One electron sits in the Hulthén potential $v=-\delta/(e^{\delta r}-1)$, a model of a screened unit charge: Coulombic near the centre, exponentially weak far out. A larger $\delta$ means a shorter range. The task is to choose the strongest screening that still leaves the electron bound by a required amount. Panel (a) uses a trial density $n_\gamma=\gamma^3e^{-2\gamma r}/\pi$, where the scale factor $\gamma$ compresses or expands a hydrogen 1s cloud. Panel (b) compares its best energy with the exact ground state.

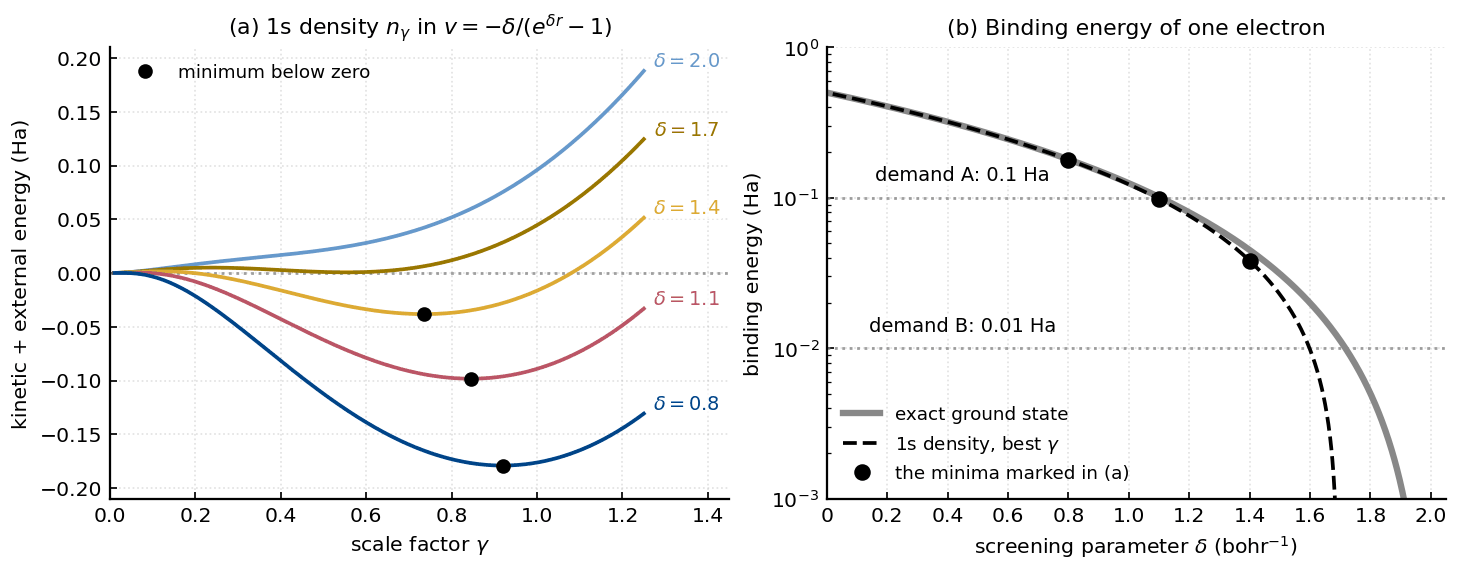

**1. Only the five values of $\delta$ in panel (a) are available, and you have only the trial energies. Which is the strongest screening that guarantees 0.1 Ha of binding?**

Use the gridline at $-0.10$ Ha. Exactly one black dot lies below it, and the $\delta$ written on that curve is your choice.

The guarantee comes from the variational principle. No trial density of this kind can give an energy below the true ground state, so the depth of a dot is a lower bound on the binding energy. A value of $\delta$ that passes with the trial density also passes in reality.

**2. The salmon dot misses that gridline by very little. Should its $\delta$ be rejected?**

No. The bound works in one direction: passing is proof, failing is not. The exact binding energy is

$$B(\delta)=\tfrac12\left(1-\tfrac{\delta}{2}\right)^2 ,$$

which gives $B(1.1)=0.45^2/2=0.101$ Ha. With the exact energy, the best choice for demand A therefore moves up to the salmon curve.

The margin is thin, however. Differentiating gives

$$\frac{d\ln B}{d\delta}=-\frac{2}{2-\delta},$$

or $-2.2$ bohr at $\delta=1.1$. The surplus of roughly 1 % is used up when $\delta$ rises by about 0.006 bohr$^{-1}$. This setting suits a potential whose screening is fixed precisely; if $\delta$ is known only to a few hundredths, it needs to be lowered.

**3. For demand B, 0.01 Ha, would you accept $\delta=1.7$?**

Follow the olive curve in (a). Its shallow dip stays just above zero, so no compact 1s cloud binds at all; the trial energy does best by letting the electron spread out to infinity. Now go to $\delta=1.7$ in (b) and compare the grey curve with the lower dotted line. The exact state satisfies the demand, with $B=0.15^2/2=0.011$ Ha. Accept it.

The size of the error behind this reversal can be estimated from the dip. It lies near $\gamma=0.55$, where the kinetic energy, $\gamma^2/2$ for this density, is about 0.15 Ha. Since the total is almost zero, the attraction must be about $-0.15$ Ha. The trial energy is too high by only some 0.01 Ha, less than a tenth of either contribution, but that is the whole binding energy.

The exact orbital shows what the trial lacks. At this $\delta$ it is proportional to

$$\frac{e^{-0.15r}-e^{-1.85r}}{r}.$$

Far out it decays with the constant 0.15 bohr$^{-1}$, while at the centre its logarithmic slope is $-1$ bohr$^{-1}$. The 1s orbital $e^{-\gamma r}$ has one number for both jobs. Setting $\gamma=0.15$ to match the tail puts you on the low positive hump of the olive curve: the cloud is then so dilute that it gains too little from the short-ranged attraction to pay for its kinetic energy. Near the binding limit, a trial orbital needs separate freedom for core and tail.

**4. Now $\delta$ can be set freely, but the actual value may differ from the setting by up to 0.1 bohr$^{-1}$ either way. Which setting, to one decimal, secures demand B? What does the tolerance cost compared with demand A?**

The worst case is the upper end of the interval, where binding is weakest. Find where the grey curve crosses the demand B line, subtract 0.1, and round down. This gives a setting of 1.6 bohr$^{-1}$. If you used the dashed crossing instead, the design would still be safe, but you would give up roughly another 0.1 bohr$^{-1}$ of screening.

The same procedure for demand A gives 1.0 bohr$^{-1}$. The exact formula then shows what the tolerance does to the binding energy:

| Setting (bohr$^{-1}$) | Actual range (bohr$^{-1}$) | Binding energy (Ha) | Largest/smallest |
|---|---:|---:|---:|
| 1.0, demand A | 0.9–1.1 | 0.151–0.101 | 1.5 |
| 1.6, demand B | 1.5–1.7 | 0.031–0.011 | 2.8 |

Both settings meet their minimum, but they serve different purposes. If the binding energy must also be reproducible, the second is much worse: equal errors in $\delta$ produce larger relative changes as the limit at $\delta=2$ approaches. The steepening grey curve shows this directly, because equal vertical distances on its logarithmic axis are equal ratios. For a reproducible weakly bound state, tighten the control of $\delta$; lowering $\delta$ also reduces the relative spread, but it makes the state more strongly bound.